Tunnelling masses and the response of a NiGe/n-Ge(111) contact

Question. Electrons tunnel between NiGe and heavily doped n-Ge(111). Find the sign and size of the change in contact resistivity ρ when, one at a time,

(a) the face becomes (001);
(b) the face becomes (110);
(c) the donor density is tripled;
(d) the barrier is lowered by 0.1 eV;
(e) the metal stops accepting electrons from the valleys oblique to the normal.

1. Model

• Conduction band: four spheroidal L valleys with axes along (1,1,1), (−1,1,1), (1,−1,1), (1,1,−1). Assumed masses: m_l = 1.6 m_e along the axis and m_t = 0.08 m_e across it, with m_e the free-electron mass. The dispersion is parabolic, also inside the barrier.
• Donors: uniform, fully ionised, density N = 2.0 × 10¹⁹ cm⁻³. Permittivity ε = 16.2 ε₀ (compiled 300 K value, Ioffe Institute).
• Metal: NiGe enters through an assumed barrier Φ = 0.6 eV, the same on each face, measured from the Fermi level to the band edge at the interface. Φ is below the compiled gap of 0.66 eV (Wing 2021), so the Fermi level stays above the valence band. The metal has states at every parallel wave vector.
• Barrier: planar, in the depletion approximation, without image force.
• Transport: elastic, conserving valley and parallel wave vector, with WKB transmission exp(−S). Occupations are Fermi steps (zero-temperature limit).

ρ is the inverse of the zero-bias conductance per area; q is the elementary charge. All results are those of this model.

2. Mass along the normal

Take z along the contact normal n, and x such that the valley axis is (sin θ, 0, cos θ). With k measured from the valley centre, the kinetic energy is

K = (ħ²/2)[k²/m_t + (1/m_l − 1/m_t)(k_x sin θ + k_z cos θ)²].

The coefficient of ħ²k_z²/2 defines the normal mass:

1/m_n = cos²θ/m_l + sin²θ/m_t.   (1)

Complete the square in k_z:

K = ħ²(k_z − k₀)²/(2m_n) + E_∥,
E_∥ = ħ²k_x²/(2m_x) + ħ²k_y²/(2m_t),

with m_x = m_l m_t/m_n and k₀ = m_n(1/m_t − 1/m_l) k_x sin θ cos θ.

The shift k₀ is real and contributes a phase. E_∥ is conserved. An electron of normal energy E (total energy minus E_∥) therefore decays under a band edge U with the constant [2m_n(U − E)]^(1/2)/ħ: m_n is the tunnelling mass.

A contour of constant E_∥ is an ellipse of area 2πm_d E_∥/ħ², where

m_d = (m_x m_t)^(1/2) = m_t(m_l/m_n)^(1/2).   (2)

Scalar products of n with the four axes sort the valleys into families of ν members:

face | ν | cos²θ | m_n | m_n/m_e
(001) | 4 | 1/3 | 3m_l m_t/(m_t + 2m_l) | 0.117
(111) | 1 | 1 | m_l | 1.6
(111) | 3 | 1/9 | 9m_l m_t/(m_t + 8m_l) | 0.0894
(110) | 2 | 2/3 | 3m_l m_t/(2m_t + m_l) | 0.218
(110) | 2 | 0 | m_t | 0.08

For any n the four values of cos²θ add to 4/3. The valley average of 1/m_n is thus the same on every face.

3. Contact resistivity

Energies count from the bulk band edge. Filling four ellipsoids with both spins gives

E_F = ħ²(3π²N/4)^(2/3)/[2(m_l m_t²)^(1/3)].   (3)

Poisson's equation gives, for 0 < z < W,

U(z) = V(1 − z/W)², V = Φ + E_F, W = [2εV/(q²N)]^(1/2).

S is twice the integral of the decay constant from the interface to the turning point. Substitute y = 1 − z/W and u = E/V:

S(E) = (V/E₀₀) g(u), E₀₀ = (qħ/2)[N/(εm_n)]^(1/2),   (4)

g(u) = 2∫ (y² − u)^(1/2) dy = s − u artanh s.

The integral runs from √u to 1, and s = (1 − u)^(1/2). Hence S ∝ √m_n, and dg/du = −artanh s < 0.

Write S_F = S(E_F) and s_F = (Φ/V)^(1/2). Treating Φ, E_F and E₀₀ as independent,

∂S_F/∂Φ = s_F/E₀₀ > 0,
∂S_F/∂E_F = −(artanh s_F − s_F)/E₀₀ < 0.   (5)

The Landauer formula gives each valley the conductance per area (2q²/h)∫exp(−S) d²k_∥/(2π)². At the Fermi level E = E_F − E_∥. The ellipse area converts the integral into one over E:

1/ρ = [q²E_F/(2π²ħ³)] Σ ν m_d η exp(−S_F),   (6)

η = (1/E_F)∫ exp[S_F − S(E)] dE, from 0 to E_F.

The sum runs over families. S falls with E, so 0 < η < 1. Since S − S_F ∝ √m_n, η falls as m_n grows.

Rule for reasoning: keep the lightest conducting family and hold η fixed. Then (2) and (6) give the estimate

ρ ∝ √m_n exp(S_F)/(νE_F).   (7)

Each calculation below uses (6) with all conducting families and their own η.

4. Reference contact on (111)

E_F = 49.1 meV, W = 7.62 nm, s_F = 0.961.

The three oblique valleys have m_n ≡ m₃ = 0.0894 m_e, E₀₀ = 69.0 meV, S_F ≡ S₃ = 7.65 and η = 0.509.

The axial valley has S_F = 32.4. It holds a quarter of the electrons but carries a fraction 4.7 × 10⁻¹³ of the conductance.

Equation (6) gives ρ₀ = 5.11 × 10⁻⁶ Ω cm².

Suppose a change at fixed N and Φ makes a family (ν, m_n) the lightest conducting one. With r = (m_n/m₃)^(1/2), (7) becomes

ρ/ρ₀ ≈ (3/ν) r exp[(r − 1)S₃].   (8)

5. Responses

(a) Face (001)

Reasoning. All four valleys now take the average 1/m_n. On (111) the oblique valleys lay above that average, so the tunnelling mass rises: r = 1.14. The fourth valley gains a factor 3/4. Against it stand the factor r from the smaller m_d and the factor 3.01 from the exponent. ρ should rise, by (8) to 2.58 ρ₀.

Calculation. S_F = 8.75, η = 0.470, and ρ = 2.80 ρ₀. The smaller η accounts for the excess over the estimate.

(b) Face (110)

Reasoning. Two valleys reach m_t, the smallest mass that (1) allows: r = 0.946. Tunnelling is easier, but two valleys replace three. The right side of (8) is below 1 when

S₃ > S* = ln(3r/2)/(1 − r) = 6.45.

The reference contact meets this condition. ρ should fall slightly, to 0.937 ρ₀.

Calculation. The light pair has S_F = 7.23 and η = 0.525. The heavy pair has S_F = 11.9 and carries 0.39 % of the conductance. Together they give ρ = 0.905 ρ₀. The larger η and the heavy pair both put the result below the estimate.

(c) Donor density tripled

Reasoning. The masses stay. E₀₀ grows by √3, so at fixed Vg the exponent drops to S₃/√3 = 4.42. By (3), E_F grows by 3^(2/3). Both changes lower ρ, by (7) to 0.0190 ρ₀. The second derivative listed in (5), ∂S_F/∂E_F, is negative and predicts a further fall. The exponent also passes below S*, so (110) should lose its advantage over (111).

Calculation. E_F = 102 meV, and the oblique valleys have S_F = 4.05 and η = 0.505. Then ρ = 0.0132 ρ₀, below the estimate as predicted. At this density ρ(110)/ρ(111) = 1.07, against 0.905 before: the order of the two faces reverses.

The plot below shows the estimate (8) for (001) and (110), relative to (111) at the same N and Φ, against the exponent S₃ with the masses held fixed; the points are the full sum (6) for both faces at the reference density (S₃ = 7.65) and for (110) at the tripled density (S₃ = 4.05). The (001) curve stays above 1 over the range shown and rises with S₃, whereas the (110) curve crosses 1 at S* = 6.45. The two (110) points lie on opposite sides of this crossing: at large S₃ the lighter mass wins, and at small S₃ the loss of one valley does.

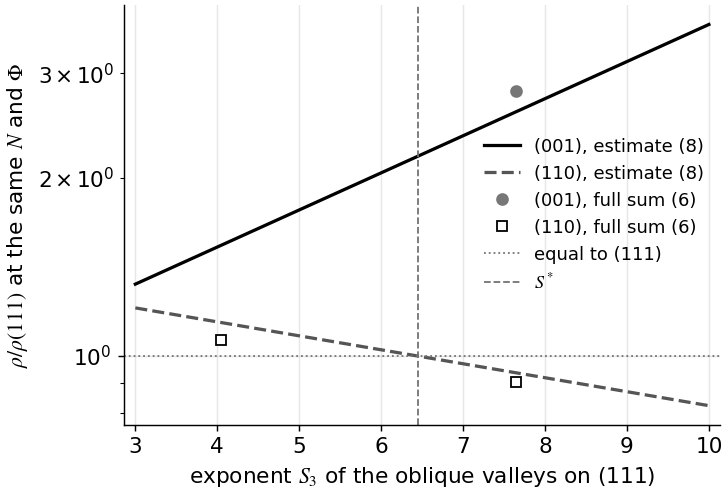

(d) Barrier lowered by 0.1 eV

Reasoning. Masses, E_F and E₀₀ stay. By (5), the exponent of the oblique valleys drops to first order by s_F|ΔΦ|/E₀₀ = 1.39. ρ should fall to 0.248 ρ₀.

Calculation. S_F = 6.26, η = 0.521, and ρ = 0.244 ρ₀.

On (001) the slope s_F/E₀₀ is larger by the factor r of (a). To first order and at fixed η, a barrier lower by 65 meV on that face cancels the whole rise found in (a).

(e) Oblique valleys closed

Reasoning. The axial valley is left to carry the current: ν = 1, m_n = m_l, r = 4.23. The exponent grows by 24.7, and the prefactor in (8) also exceeds 1. ρ should rise to 6.8 × 10¹¹ ρ₀.

Calculation. η falls to 0.161, which raises the result further, to ρ = 2.1 × 10¹² ρ₀. The value ρ₀ thus rests on the premise that the metal accepts the three oblique valleys: their mass m₃ sets the resistivity of the (111) contact.